# The ideal-gas free energy from Levy's constrained search

## Problem

A cylindrical hole of diameter $d$ = 100 nm and depth $L$ = 2000 nm, etched in a wafer, holds a process gas at $T$ = 600 K. Model the gas as classical, identical, structureless particles that do not interact, with an assumed mass $m$ = 40 amu. The walls confine the particles without adsorbing them. Let $A=\pi d^2/4$, and let $z$ be the depth below the mouth. Consider three density profiles, each with mean particle number $\bar N$ = 8:

- the uniform profile $\rho_u=\bar N/(AL)$;
- the exponential profile $\rho_e=\rho_0e^{-z/\ell}$, with $\ell$ = 1000 nm;
- the step profile $\rho_s$, equal to $2\rho_u$ for $z<L/2$ and zero below that depth.

**(a)** Define the intrinsic free energy $F[\rho]$ by constrained search. Show that it yields the grand potential and is convex.

**(b)** Carry out the search for the ideal gas.

**(c)** Evaluate $F$ for the three profiles, and check convexity for the average of $\rho_u$ and $\rho_s$.

**(d)** Bound $F[\rho_e]$ with product states whose particle number is fixed or binomially distributed.

**(e)** Open the hole to a reservoir whose chemical potential makes $\rho_u$ the equilibrium density at zero external potential. Find the grand potential. Which of the other profiles can a bounded potential produce?

## Solution

### Conventions

A state $f$ is a set of non-negative, symmetric, dimensionless functions $f_N(\mathbf r^N,\mathbf p^N)$ with $\operatorname{Tr}f=1$, where

$$\operatorname{Tr}=\sum_{N=0}^\infty\frac{1}{N!\,h^{3N}}\int d\mathbf r^N d\mathbf p^N .$$

Positions range over the hole, $\beta=1/k_BT$, and $0\ln0=0$. The notation $f\to\rho$ means $\operatorname{Tr}f\sum_i\delta(\mathbf r-\mathbf r_i)=\rho(\mathbf r)$. The kinetic energy is $K=\sum_ip_i^2/2m$. The interaction energy $U$ is kept general in part (a). A state is admissible if $N$, $K$, $|U|$ and $|\ln f|$ have finite averages.

For $t\ge0$ we have $t\ln t\ge t-1$, with strict inequality unless $t=1$. Take two normalized states such that $f$ vanishes wherever $f'$ does. Setting $t=f/f'$, multiplying by $f'$ and taking the trace gives the Gibbs inequality

$$D(f\|f')\equiv\operatorname{Tr}f\ln\frac{f}{f'}\ge0, \tag{1}$$

with equality precisely when $f=f'$.

### (a) The constrained search

Define, over admissible states,

$$F[\rho]=\inf_{f\to\rho}\mathcal F[f],\qquad \mathcal F[f]=\operatorname{Tr}f\,(K+U+k_BT\ln f). \tag{2}$$

The infimum is a minimum whenever some state attains it. Every trial state with density $\rho$ gives an upper bound, $F[\rho]\le\mathcal F[f]$.

For a bounded external potential $V$ and chemical potential $\mu$, the equilibrium state is

$$f_{\rm eq}=\Xi^{-1}\exp\Big\{-\beta\Big[K+U+\sum_iV(\mathbf r_i)-\mu N\Big]\Big\}.$$

We assume that the partition function $\Xi$ is finite and that $f_{\rm eq}$ is admissible. Inserting $\ln f_{\rm eq}$ in Eq. (1) shows that, for any $f\to\rho$,

$$\mathcal F[f]+\int\rho\,(V-\mu)\,d\mathbf r=-k_BT\ln\Xi+k_BT\,D(f\|f_{\rm eq}).$$

The minimum over all states is therefore the grand potential $\Omega=-k_BT\ln\Xi$. Now minimize in two stages, first over states of a given density and then over densities. The integral is constant during the first stage, so

$$\Omega=\min_\rho\Big\{F[\rho]+\int\rho\,(V-\mu)\,d\mathbf r\Big\}. \tag{3}$$

Equation (2) contains no $V$. It requires that some state yield $\rho$, but not that $\rho$ be the equilibrium density of some potential ($V$-representability).

For convexity, take $f_1\to\rho_1$, $f_2\to\rho_2$ and $0<\lambda<1$. The state $\lambda f_1+(1-\lambda)f_2$ has density $\lambda\rho_1+(1-\lambda)\rho_2$. Since the energy term is linear in $f$ and $f\ln f$ is convex, its $\mathcal F$ is at most $\lambda\mathcal F[f_1]+(1-\lambda)\mathcal F[f_2]$. Taking the infimum over $f_1$ and $f_2$ gives

$$F[\lambda\rho_1+(1-\lambda)\rho_2]\le\lambda F[\rho_1]+(1-\lambda)F[\rho_2]. \tag{4}$$

### (b) The Poisson state is the minimizer

Set $U=0$ and introduce the thermal wavelength through

$$\int\frac{d\mathbf p}{h^3}\,e^{-\beta p^2/2m}=\Lambda^{-3},\qquad\Lambda=\frac{h}{\sqrt{2\pi mk_BT}}.$$

Let $\rho\ge0$ have a finite positive integral $\bar N$ and finite $\int\rho\,|\ln\Lambda^3\rho|\,d\mathbf r$. For any number distribution $w_N$ with mean $\bar N$, form the product state

$$f_N=w_N\,N!\prod_{i=1}^N\frac{\Lambda^3\rho(\mathbf r_i)}{\bar N}\,e^{-\beta p_i^2/2m}. \tag{5}$$

Each factor in the product integrates to one with the measure $d\mathbf r\,d\mathbf p/h^3$. Thus $\operatorname{Tr}f=\sum_Nw_N=1$, and the density is $\sum_NNw_N\,\rho/\bar N=\rho$.

Choosing the Poisson weights $P_N=e^{-\bar N}\bar N^N/N!$ gives a state $f_P$ with

$$\ln f_P=-\bar N+\sum_i\ln\Lambda^3\rho(\mathbf r_i)-\beta K .$$

Now take any admissible $f\to\rho$, whether a product or not. It places no particles where $\rho=0$, so it vanishes wherever $f_P$ does. Write $\ln f=\ln f_P+\ln(f/f_P)$ in $\mathcal F[f]$. The kinetic energy cancels, and the constraint fixes the average of the one-body sum:

$$\mathcal F[f]=k_BT\int\rho\,(\ln\Lambda^3\rho-1)\,d\mathbf r+k_BT\,D(f\|f_P). \tag{6}$$

The first term is common to all states in the search. By Eq. (1), the second is positive unless $f=f_P$. The Poisson state is therefore the unique minimizer, and

$$\boxed{F_{\rm id}[\rho]=k_BT\int\rho(\mathbf r)\,\big[\ln\Lambda^3\rho(\mathbf r)-1\big]\,d\mathbf r.} \tag{7}$$

The $-1$ comes from the Poisson normalization factor $e^{-\bar N}$.

### (c) Values for the three profiles

With $k_BT$ = 8.28 × 10⁻²¹ J = 51.7 meV and $m$ = 6.64 × 10⁻²⁶ kg, the model gas has $\Lambda$ = 1.13 × 10⁻¹¹ m. The volume is $AL$ = 1.57 × 10⁻²⁰ m³, so $\rho_u$ = 5.09 × 10²⁰ m⁻³ and $\Lambda^3\rho_u$ = 7.29 × 10⁻¹³. Equation (7) gives

$F_u=\bar Nk_BT(\ln\Lambda^3\rho_u-1)$ = 8 × 51.70 meV × (−28.95) = −11.97 eV.

For the other profiles write $\rho=\rho_ug(x)$, with $x=z/L$ and $\int_0^1g\,dx=1$. Then

$$F_{\rm id}=F_u+\bar Nk_BT\,s,\qquad s=\int_0^1g\ln g\,dx .$$

The exponential profile has $g=ae^{-ax}/(1-e^{-a})$ with $a=L/\ell$ = 2.0, so $\rho_0=\rho_ug(0)$ = 1.18 × 10²¹ m⁻³. Using $\int_0^1axg\,dx=1-a/(e^a-1)$, we find

$$s_e=\ln\frac{a}{1-e^{-a}}-1+\frac{a}{e^a-1}.$$

The step has $s_s=\ln2$. The average $(\rho_u+\rho_s)/2$ has $g=3/2$ in the upper half and $g=1/2$ in the lower half, so its $s$ is $\tfrac34\ln\tfrac32-\tfrac14\ln2$.

| Profile | $s$ | $F_{\rm id}-F_u$ (meV) | $F_{\rm id}$ (eV) |
|---|---|---|---|
| Uniform | 0 | 0 | -11.974 |
| Exponential | 0.152 | 62.7 | -11.911 |
| Step | 0.693 | 287 | -11.687 |
| Average of uniform and step | 0.131 | 54.1 | -11.919 |

The averaged profile lies 54.1 meV above $F_u$, below the limit of 143 meV set by Eq. (4).

### (d) Upper bounds from product states

For a state of the form (5), $f/f_P=w_N/P_N$ in the $N$-particle sector. Equation (6) becomes

$$\mathcal F[f]=F_{\rm id}[\rho]+k_BT\,D,\qquad D=\sum_Nw_N\ln\frac{w_N}{P_N},$$

so the excess is independent of the shape of the profile.

Fixing the particle number at the integer $\bar N$ gives $D=\ln\bar N!-\bar N\ln\bar N+\bar N$ = 1.97. The excess is 102 meV, and the bound is $F[\rho_e]\le$ -11.809 eV.

The binomial weights $w_N=\binom{2\bar N}{N}2^{-2\bar N}$, for $0\le N\le2\bar N$, also have mean $\bar N$. Summing gives $D$ = 0.0994, an excess of 5.14 meV, and the tighter bound $F[\rho_e]\le$ -11.906 eV. Both bounds lie above the Poisson value of -11.911 eV.

The decay length $\ell$ is varied in the figure, which shows the two bounds and the Poisson minimum $F_{\rm id}[\rho_e]$, all measured from $F_u$, at fixed $\bar N$ = 8, $T$ = 600 K and $L$ = 2000 nm. As $\ell$ grows, the profile flattens and the minimum falls toward $F_u$. The binomial and fixed-number bounds stay 5.14 meV and 102 meV above it at every $\ell$, because the excess depends only on the number distribution.

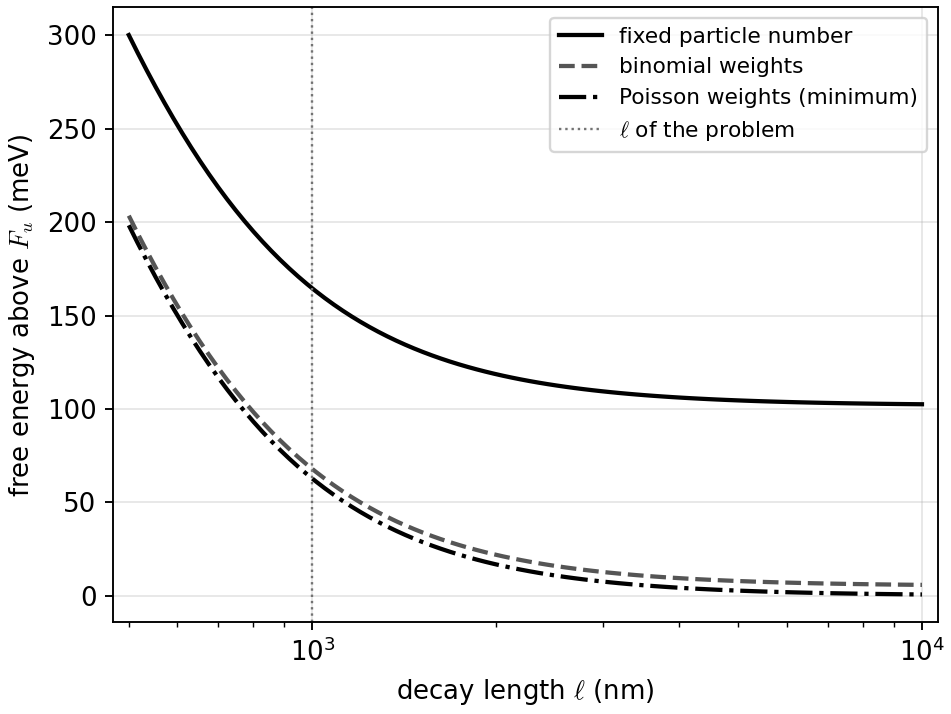

### (e) The second minimization

Define $\rho_V=\Lambda^{-3}e^{\beta(\mu-V)}$. With Eq. (7), the expression minimized in Eq. (3) is

$$k_BT\int\Big(\rho\ln\frac{\rho}{\rho_V}-\rho\Big)d\mathbf r\ \ge\ -k_BT\int\rho_V\,d\mathbf r ,$$

where we used $t\ln t\ge t-1$ with $t=\rho/\rho_V$. Equality holds at $\rho=\rho_V$, so $\Omega=-k_BT\int\rho_V\,d\mathbf r$. This agrees with the direct sum $\Xi=\sum_N(\int\rho_V\,d\mathbf r)^N/N!=\exp\int\rho_V\,d\mathbf r$.

For $V=0$, the condition $\rho_V=\rho_u$ requires $\mu=k_BT\ln\Lambda^3\rho_u$ = −1.445 eV. Then $\Omega=-\bar Nk_BT$ = −414 meV. The exponential and step profiles give the higher values $F_{\rm id}-\mu\bar N$ = −351 meV and −127 meV, respectively.

At the same $\mu$, the exponential profile becomes the equilibrium density in the potential

$$V(z)=k_BT\Big(\frac z\ell-\ln\frac{\rho_0}{\rho_u}\Big),$$

which rises by 103 meV from mouth to bottom. No bounded potential produces the step profile, because $\rho_V$ is then positive throughout the hole. The constrained search nevertheless assigns that profile a minimizing state and the finite intrinsic free energy -11.687 eV.